# Urbach energy from thermal and frozen disorder: ZnO as the small-$X$ reference

## Problem

Below the band gap, let the absorption coefficient rise with photon energy $\varepsilon$ as $\exp(\varepsilon/E_U)$. The Urbach energy $E_U$ is then the width of the absorption tail. Two kinds of disorder feed it: atomic vibration, which depends on temperature, and frozen displacements, which do not. The task is to separate them in a model of crystalline ZnO and to use the result as a reference for an amorphous oxide film.

**Model premises**

- $E_U$ is proportional to the total mean-square displacement $\langle u^2\rangle$ from the ideal lattice position.
- All vibration is described by one harmonic Einstein mode of angular frequency $\omega$ in thermal equilibrium. Its temperature is $\theta=\hbar\omega/k_B$, with the assumed value $\theta=$ 500 K.
- The coordinate $u$ is the displacement of Zn relative to O along one direction, so its mass is the reduced mass $\mu$ of the pair.
- Frozen disorder shifts the equilibrium position of the mode and leaves $\omega$ unchanged.
- The film is assumed to share $\theta$, $\mu$ and the proportionality constant with the crystal.

**Data**

| Quantity | Value |
|---|---|
| Crystal, $E_1$ at $T_1=$ 300 K | 39.1 meV (made-up reading) |
| Crystal, $E_2$ at $T_2=$ 600 K | 65.9 meV (made-up reading) |
| Error bound $\delta$ of each crystal reading | 0.5 meV |
| Film, $E_f$ at $T_1$ | 80 meV (made-up reading) |
| Atomic masses of Zn and O | 65.4 amu and 16.0 amu |
| ZnO lattice constant $a$, room temperature | 3.25 Å (compiled value, arXiv:1206.3780) |

**Questions**

1. Derive $E_U(T)$ in terms of $\theta$ and the ratio $X$ of frozen to zero-point mean-square displacement.
2. Find $X$ for the crystal, and its range within the reading errors.
3. Find $X$ for the film and predict the film's tail width at $T_2$.
4. Convert both values of $X$ to root-mean-square frozen displacements.
5. Find the value of $\theta$ for which the crystal readings would give $X=0$.

## Solution

### 1. The formula

Write $u=s+v$, where $s$ is the frozen shift and $v$ the vibration about the shifted position. In a harmonic well $\langle v\rangle=0$ for every $s$, so the cross term $2\langle sv\rangle$ vanishes:

$$\langle u^2\rangle=\langle s^2\rangle+\langle v^2\rangle .$$

For the vibration, the virial theorem assigns half of the mean oscillator energy to the potential energy:

$$\tfrac12\mu\omega^2\langle v^2\rangle=\tfrac12\hbar\omega\left(n+\tfrac12\right),\qquad n(T)=\frac{1}{e^{\theta/T}-1}.$$

Hence

$$\langle v^2\rangle=\frac{\hbar}{\mu\omega}\left(n+\tfrac12\right).$$

At $T=0$ this leaves the zero-point value $u_0^2=\hbar/(2\mu\omega)$. Define $X=\langle s^2\rangle/u_0^2$. The total is

$$\langle u^2\rangle=\frac{\hbar}{\mu\omega}\left[\frac{1+X}{2}+n(T)\right].$$

With $E_U=K\langle u^2\rangle$ and $E_0=K\hbar/(\mu\omega)$,

$$\boxed{E_U(T)=E_0\left[\frac{1+X}{2}+\frac{1}{e^{\theta/T}-1}\right]}$$

Note the convention: $E_0$ is twice the tail width that zero-point motion alone produces.

### 2. The crystal

The occupations are $n_1=$ 0.2329 at $T_1$ and $n_2=$ 0.7687 at $T_2$. Subtracting the two readings removes the frozen and zero-point terms:

$$E_0=\frac{E_2-E_1}{n_2-n_1}.$$

The numerator is 26.8 meV and the denominator 0.5358, so $E_0=$ 50.0 meV. The reading at $T_1$ then gives

$$X=\frac{2E_1}{E_0}-1-2n_1=\frac{2E_1(n_2-n_1)}{E_2-E_1}-1-2n_1 .$$

The energies cancel, and the crystal has $X=$ 0.0977. Its frozen mean-square displacement is smaller than its zero-point one, which is the sense of "small-$X$ reference".

For the error range, differentiate at fixed $\theta$:

$$\frac{\partial X}{\partial E_1}=\frac{2E_2(n_2-n_1)}{(E_2-E_1)^2}>0,\qquad
\frac{\partial X}{\partial E_2}=-\frac{2E_1(n_2-n_1)}{(E_2-E_1)^2}<0 .$$

The lowest $X$ therefore belongs to $E_1-\delta$ with $E_2+\delta$, and the highest to $E_1+\delta$ with $E_2-\delta$. The range runs from 0.0222 to 0.179. At the assumed $\theta$, the readings exclude $X=0$.

### 3. The film

With the same $E_0$ and $n_1$,

$$X_f=\frac{2E_f}{E_0}-1-2n_1,$$

which gives $X_f=$ 1.73. The tail widths at $T_1$ divide as follows:

| Part of $E_U$ at $T_1$ | Crystal (meV) | Film (meV) |
|---|---|---|
| Zero-point, $E_0/2$ | 25.01 | 25.01 |
| Thermal, $E_0n_1$ | 11.65 | 11.65 |
| Frozen, $E_0X/2$ | 2.44 | 43.34 |
| Sum | 39.10 | 80.00 |

The whole difference between the two samples sits in the frozen row. Since that row does not change with temperature, heating from $T_1$ to $T_2$ adds the same energy to both tails:

$$E_f(T_2)=E_f+(E_2-E_1).$$

The prediction is 106.8 meV. The film's tail is wider, but its absolute increase on heating equals the crystal's.

### 4. Frozen displacements

The reduced mass is

$$\mu=\frac{m_{\mathrm{Zn}}m_{\mathrm{O}}}{m_{\mathrm{Zn}}+m_{\mathrm{O}}},$$

or 12.9 amu. Inserting $\omega=k_B\theta/\hbar$ into $u_0^2=\hbar/(2\mu\omega)$ gives

$$u_0=\frac{\hbar}{\sqrt{2\mu k_B\theta}} .$$

The unit is J s divided by $\sqrt{\mathrm{kg\,J}}$, which is a metre. The value is $u_0=$ 0.0614 Å.

From the definition of $X$, the root-mean-square frozen displacement is $\sqrt{X}\,u_0$:

- crystal: 0.0192 Å, or 0.591 % of the lattice constant $a$;
- film: 0.0809 Å, larger than in the crystal by the factor $\sqrt{X_f/X}=$ 4.21.

### 5. How the result depends on $\theta$

Use $1+2n=\coth(\theta/2T)$. For $X=0$ the tail width becomes $E_U=\tfrac12E_0\coth(\theta/2T)$, and the ratio of the two readings no longer contains $E_0$:

$$\frac{E_2}{E_1}=\frac{\coth(\theta/2T_2)}{\coth(\theta/2T_1)} .$$

The left side is 1.685. A numerical solution is $\theta=$ 555 K, which is 11.0 % above the assumed value. With that mode temperature, the same two readings would describe a crystal without frozen disorder.

$\theta$ is varied in the plot of the crystal's $X$, with the readings held at $E_1=$ 39.1 meV for $T_1=$ 300 K and $E_2=$ 65.9 meV for $T_2=$ 600 K; the outer curves shift these readings by the error bound $\delta=$ 0.5 meV in opposite directions. All three curves fall as $\theta$ rises, and the middle one crosses zero at the value just found. The lowest curve reaches zero between the assumed $\theta$ and that crossing, so a smaller increase in $\theta$ is enough to make $X=0$ compatible with the reading errors.

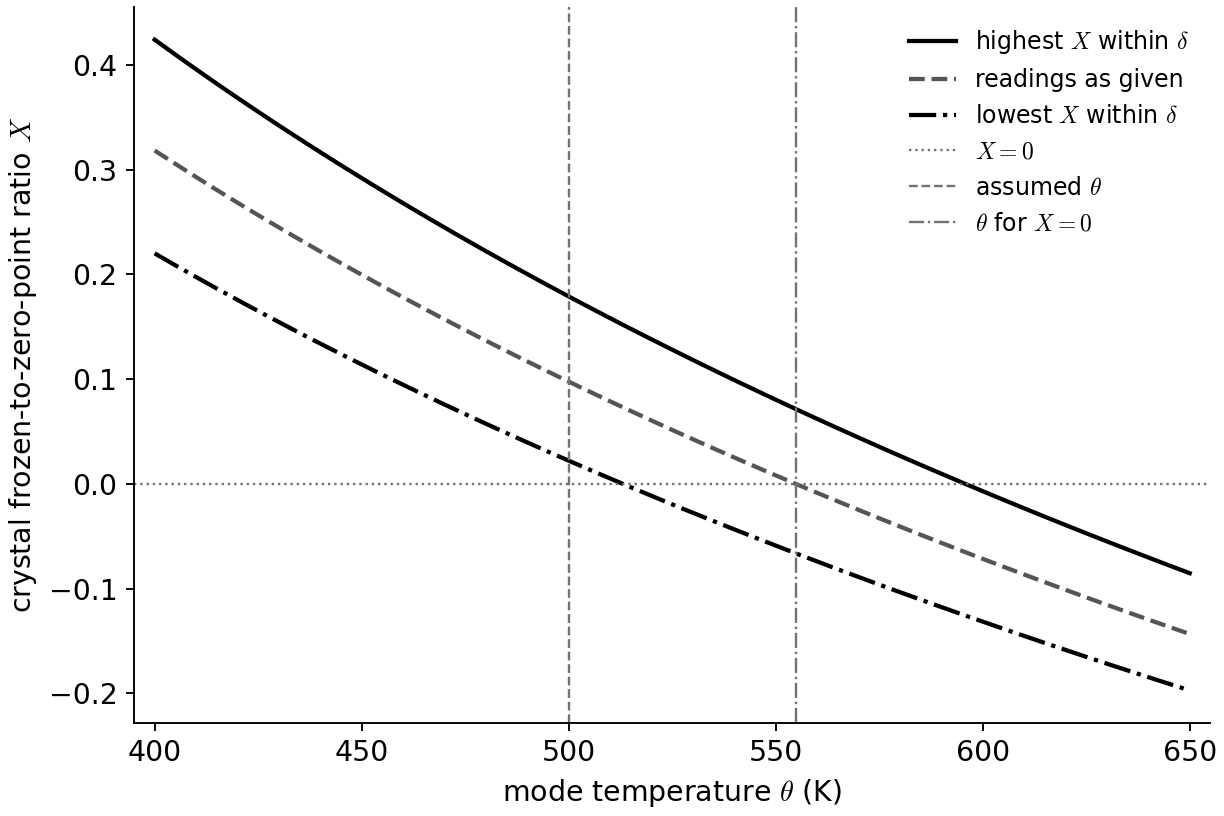

Two readings fix two unknowns, $E_0$ and $X$. The formula has three parameters, so the value of $X$ must be quoted together with the $\theta$ that was assumed.

## Answers

| Quantity | Crystal | Film |
|---|---|---|
| $X$ at the assumed $\theta$ | 0.0977 | 1.73 |
| $E_U$ at $T_2$ | 65.9 meV (reading) | 106.8 meV (predicted) |
| Root-mean-square frozen displacement | 0.0192 Å | 0.0809 Å |

These are results of the model with its made-up readings and assumed $\theta$, not measured properties of ZnO.